# Closed-shell MP2 on a six-site ring: margin comments on a question of response

**The question.** Six coupled quantum dots in a semiconductor form a ring, with one orbital per dot and six electrons in all. The model is the Hubbard ring at half filling,

$$H=-t\sum_{\mu\sigma}\left(c^\dagger_{\mu\sigma}c_{\mu+1,\sigma}+\text{h.c.}\right)+U\sum_\mu n_{\mu\uparrow}n_{\mu\downarrow},$$

with assumed hopping $t=$ 1 meV and assumed on-site repulsion $U=$ 2 meV. One parameter is changed at a time:

- (a) $U$ is raised to 3 meV, or its sign is reversed.
- (b) Every hopping is raised to 1.25 meV.
- (c) Every second hopping is lowered to $t'=$ 0.8 meV.
- (d) A repulsion $V=$ 0.2 meV between neighbouring dots is added.

How does the second-order energy $E^{(2)}$ respond, and how do its opposite-spin and same-spin parts share the response?

**The result under comment.** For real canonical orbitals of a closed-shell Hartree-Fock determinant,

$$E^{(2)}=\sum_{ijab}\frac{(ia|jb)\,[2(ia|jb)-(ib|ja)]}{D},\qquad D=\varepsilon_i+\varepsilon_j-\varepsilon_a-\varepsilon_b,$$

$$E_{OS}=\sum_{ijab}\frac{(ia|jb)^2}{D},\qquad E_{SS}=\sum_{ijab}\frac{(ia|jb)\,[(ia|jb)-(ib|ja)]}{D}.$$

Here $i,j$ run over occupied and $a,b$ over virtual spatial orbitals, each without restriction. In $(ia|jb)$ electron 1 carries the product $\phi_i\phi_a$ and electron 2 the product $\phi_j\phi_b$. The zeroth-order Hamiltonian is the sum of Fock operators.

## Comment 1, at "spin summation gives"

In spin orbitals the second-order energy is $\frac14\sum|\langle IJ||AB\rangle|^2/D$. Write $K=(ia|jb)$ and $X=(ib|ja)$. Six spin patterns survive:

| Spins of $I,J\to A,B$ | $\langle IJ\Vert AB\rangle$ |
|---|---|
| $\alpha\alpha\to\alpha\alpha$ and $\beta\beta\to\beta\beta$ | $K-X$ |
| $\alpha\beta\to\alpha\beta$ and $\beta\alpha\to\beta\alpha$ | $K$ |
| $\alpha\beta\to\beta\alpha$ and $\beta\alpha\to\alpha\beta$ | $-X$ |

The last two rows give $\frac12\sum(K^2+X^2)/D$. Exchanging the labels $a$ and $b$ turns $X$ into $K$ and leaves $D$ alone, so this equals $\sum K^2/D=E_{OS}$. The first row gives

$$E_{SS}=\frac12\sum_{ijab}\frac{(K-X)^2}{D}=\sum_{ijab}\frac{K(K-X)}{D}.$$

The form with the square shows the sign: if every $D$ is negative, neither part can be positive.

## Comment 2, at "canonical orbitals"

All sites of the ring are equivalent, so each holds half an electron per spin. The Fock matrix is therefore the hopping matrix plus the constant $U/2$. Its eigenvectors are plane waves with $k=m\pi/3$ and

$$\varepsilon_k=\frac U2-2t\cos k .$$

The levels $m=0,\pm1$ are occupied and $m=\pm2,3$ are virtual. The constant cancels in $D$, which consequently depends on $t$ but not on $U$.

Plane waves are complex, while the result above is written for real orbitals. For complex orbitals $K^2$ becomes $|K|^2$ and $KX$ becomes the real part of $KX^*$. The real orbitals $\cos k\mu$ and $\sin k\mu$ arise from $\pm k$ by a unitary mixing within one level. Since $D$ is constant within a level, both sums keep their values.

For an interaction that depends on the distance between sites, with Fourier transform $v(q)$, the plane-wave integrals are

$$K=\frac{v(q)}6,\quad X=\frac{v(q')}6,\quad q=p-k,\quad q'=p'-k,$$

for an excitation $k,k'\to p,p'$ that conserves momentum modulo $2\pi$. All other integrals vanish. The surviving ordered excitations, with $m$ as label and $d=-D/t$, are:

| Excitation | Number | $d$ | $(\cos q,\cos q')$ |
|---|---:|---:|---|
| $0,0\to3,3$ | 1 | 8 | $(-1,-1)$ |
| $0,0\to\pm2,\mp2$ | 2 | 6 | $(-\frac12,-\frac12)$ |
| $\pm1,\mp1\to3,3$ | 2 | 6 | $(-\frac12,-\frac12)$ |
| $1,-1\to2,-2$, all orders | 4 | 4 | two $(\frac12,-1)$, two $(-1,\frac12)$ |
| $0,\pm1\to3,\mp2$, all orders | 8 | 6 | four $(-1,-\frac12)$, four $(-\frac12,-1)$ |
| $\pm1,\pm1\to\mp2,\mp2$ | 2 | 4 | $(-1,-1)$ |

## Comment 3, at "opposite-spin and same-spin parts"

For the on-site repulsion $v(q)=U$, so $K=X$ in every row. Hence $E_{SS}=0$: two electrons of equal spin cannot occupy one site orbital. The whole second-order energy is of opposite spin,

$$E^{(2)}=E_{OS}=-\frac{U^2}{36t}\left(\frac18+\frac{12}6+\frac64\right)=-\frac{29\,U^2}{288\,t}.$$

With the assumed parameters this is −0.403 meV. It is the reference value for all four changes.

## Comment 4, on changes (a) and (b)

**Reasoning.** $U$ enters through the squared integral alone, and $t$ through the denominator alone. Raising $U$ must lower $E^{(2)}$ quadratically. Reversing the sign of $U$, with the same determinant as reference, must leave $E^{(2)}$ unchanged. Raising every hopping widens all gaps in proportion and must bring $E^{(2)}$ closer to zero. In each case $E_{SS}$ stays zero, because $K=X$ still holds.

**Calculation.** At $U=$ 3 meV the energy is −0.906 meV, a change of 125% in magnitude. At $t=$ 1.25 meV and the original $U$ it is −0.322 meV, a change of −20% in magnitude.

## Comment 5, on change (c)

**Reasoning.** Let the hoppings alternate between $t$ and $t'$, both positive. Reflection through a bond centre exchanges neighbouring sites, and translation by two sites is still a symmetry. All sites thus remain equivalent, and the Fock matrix is again the hopping matrix plus $U/2$.

The size of the first response follows without new orbitals. $E^{(2)}(t,t')$ is symmetric in its arguments and homogeneous of degree $-1$. Euler's theorem gives

$$t\frac{\partial E^{(2)}}{\partial t}+t'\frac{\partial E^{(2)}}{\partial t'}=-E^{(2)},$$

and at $t'=t$ the two derivatives are equal, so

$$\left.\frac{\partial E^{(2)}}{\partial t'}\right|_{t'=t}=-\frac{E^{(2)}}{2t}>0 .$$

Lowering $t'$ lowers $E^{(2)}$. To first order its magnitude grows by the fraction $(t-t')/(2t)$, here 10%.

At the end point $t'=0$ the ring becomes three separate dimers. In the basis of the covalent and the symmetric ionic singlet, a dimer has diagonal elements $0$ and $U$ and off-diagonal element $-2t$. Its ground energy is

$$\frac{U-\sqrt{U^2+16t^2}}2=-2t+\frac U2-\frac{U^2}{16t}+\dots$$

Three dimers have $E^{(2)}=-3U^2/(16t)$, which is $54/29$ times the value of the uniform ring.

**Calculation.** For the values in between, use $1/D=-\int_0^\infty e^{D\tau}d\tau$, valid for $D<0$. Measured from $U/2$, the occupied levels are $-w_i$ with

$$w_0=t+t',\qquad w_1=\sqrt{t^2-tt'+t'^2}\ \text{(twice)}.$$

Reversing the sign of an occupied orbital on alternate sites gives a virtual orbital at $+w_i$. With $g_{\mu\nu}=\sum_i\phi_{i\mu}\phi_{i\nu}e^{-w_i\tau}$, the virtual counterpart is $(-1)^{\mu+\nu}g_{\mu\nu}$, and the fourfold orbital sum becomes

$$E^{(2)}=-U^2\int_0^\infty\sum_{\mu\nu}g_{\mu\nu}^4\,d\tau .$$

Each row of $g$ has the six entries $(e^{-w_0\tau}+c\,e^{-w_1\tau})/6$ with

$$c=2,\;-1,\;-1,\;\frac{2t-t'}{w_1},\;\frac{2t'-t}{w_1},\;-\frac{t+t'}{w_1}.$$

Their power sums are $\sum c=0$, $\sum c^2=12$, $\sum c^3=6-3\Gamma$ and $\sum c^4=36$, where $\Gamma=(2t-t')(2t'-t)(t+t')/w_1^3$. Expanding the fourth power and integrating gives

$$E^{(2)}=-\frac{U^2}{216}\left[\frac3{2w_0}+\frac{36}{w_0+w_1}+\frac{12(2-\Gamma)}{w_0+3w_1}+\frac9{w_1}\right].$$

At $t'=t$ this returns $-29U^2/(288t)$, and at $t'=0$ it returns the three dimers. At $t'=$ 0.8 meV it gives −0.458 meV. The magnitude grows by 13.7%, more than the first-order estimate. The same-spin part remains zero, since the interaction is still on-site.

## Comment 6, on change (d)

**Reasoning.** Add $V\sum_\mu n_\mu n_{\mu+1}$ with $n_\mu=n_{\mu\uparrow}+n_{\mu\downarrow}$ and $V>0$. Three things happen.

*The denominators grow.* The direct term shifts all levels by the same amount and cancels in $D$. The exchange term adds $-V\rho$ to the Fock element between neighbours, where the bond order per spin is

$$\rho=\frac16\left(1+2\cos\frac\pi3\right)=\frac13 .$$

The plane waves are kept, and $t$ in $D$ is replaced by $\tilde t=t+V/3$.

*The opposite-spin integrals change.* Now $v(q)=U+2\cos(q)\,V$. Of the 19 excitations in the table, 17 have $\cos q<0$, so a small $V$ reduces their integrals. The sum weighted with $1/d$ confirms the sign: $\sum\cos q/d=-53/24$.

*The same-spin part appears.* $K-X=V(\cos q-\cos q')/3$ no longer vanishes in every row. It contains no $U$, so $E_{SS}$ starts at order $V^2$ and is negative.

The first two effects are linear in $V$ and raise $E^{(2)}$. The third lowers it at second order. For small $V$ the energy must therefore rise towards zero.

**Calculation.** The table also gives $\sum\cos^2q/d=9/4$ and $\sum\cos q\,(\cos q-\cos q')/d=31/24$. Hence

$$E_{OS}=-\frac1{\tilde t}\left(\frac{29\,U^2}{288}-\frac{53\,UV}{216}+\frac{V^2}4\right),\qquad E_{SS}=-\frac{31\,V^2}{216\,\tilde t}.$$

To first order in $V$ the magnitude of $E^{(2)}$ changes by the fraction

$$-\frac V{3t}-\frac{212}{87}\frac VU ,$$

which is −31.0% here. The full expressions give $E_{OS}=$ −0.295 meV and $E_{SS}=$ −0.00538 meV. Their sum is −0.300 meV, a change of −25.4% in magnitude. The same-spin part supplies 1.79% of the new total.

The plot below shows $E^{(2)}$ and its two parts against $V$, with $t=$ 1 meV and $U=$ 2 meV held fixed. The opposite-spin part rises towards zero over the whole range, while the same-spin part starts flat at zero and becomes steadily more negative. Their sum therefore rises at first, passes through a maximum and turns down again.

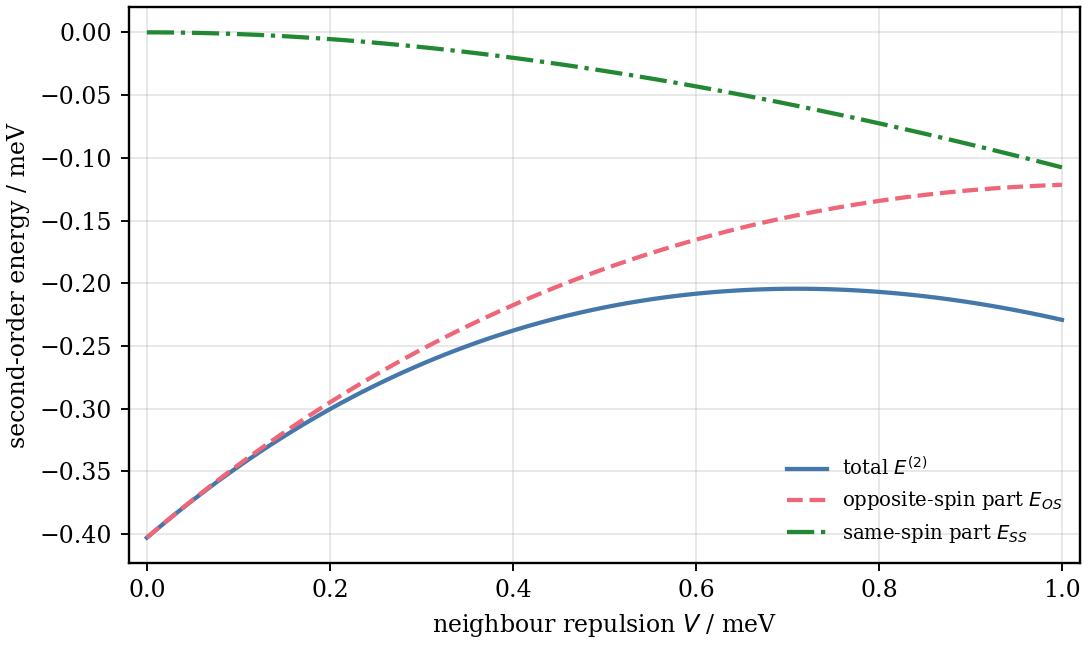

## Comment 7, the answers side by side

| Change | $E^{(2)}$ / meV | Change of magnitude / % | $E_{SS}$ |
|---|---:|---:|---|
| reference | −0.403 | 0 | zero |
| (a) larger $U$ | −0.906 | 125 | zero |
| (a) reversed sign of $U$ | −0.403 | 0 | zero |
| (b) larger $t$ | −0.322 | −20 | zero |
| (c) alternate hoppings lowered | −0.458 | 13.7 | zero |
| (d) neighbour repulsion added | −0.300 | −25.4 | negative |

Raising $U$ and changes (b) and (c) alter the size of the opposite-spin part; reversing the sign of $U$ leaves it unchanged. Change (d) is the one among the four that makes the same-spin part nonzero, because it lets two electrons of equal spin interact on different sites. These energies belong to the model with its assumed parameters and to second order about the closed-shell determinant.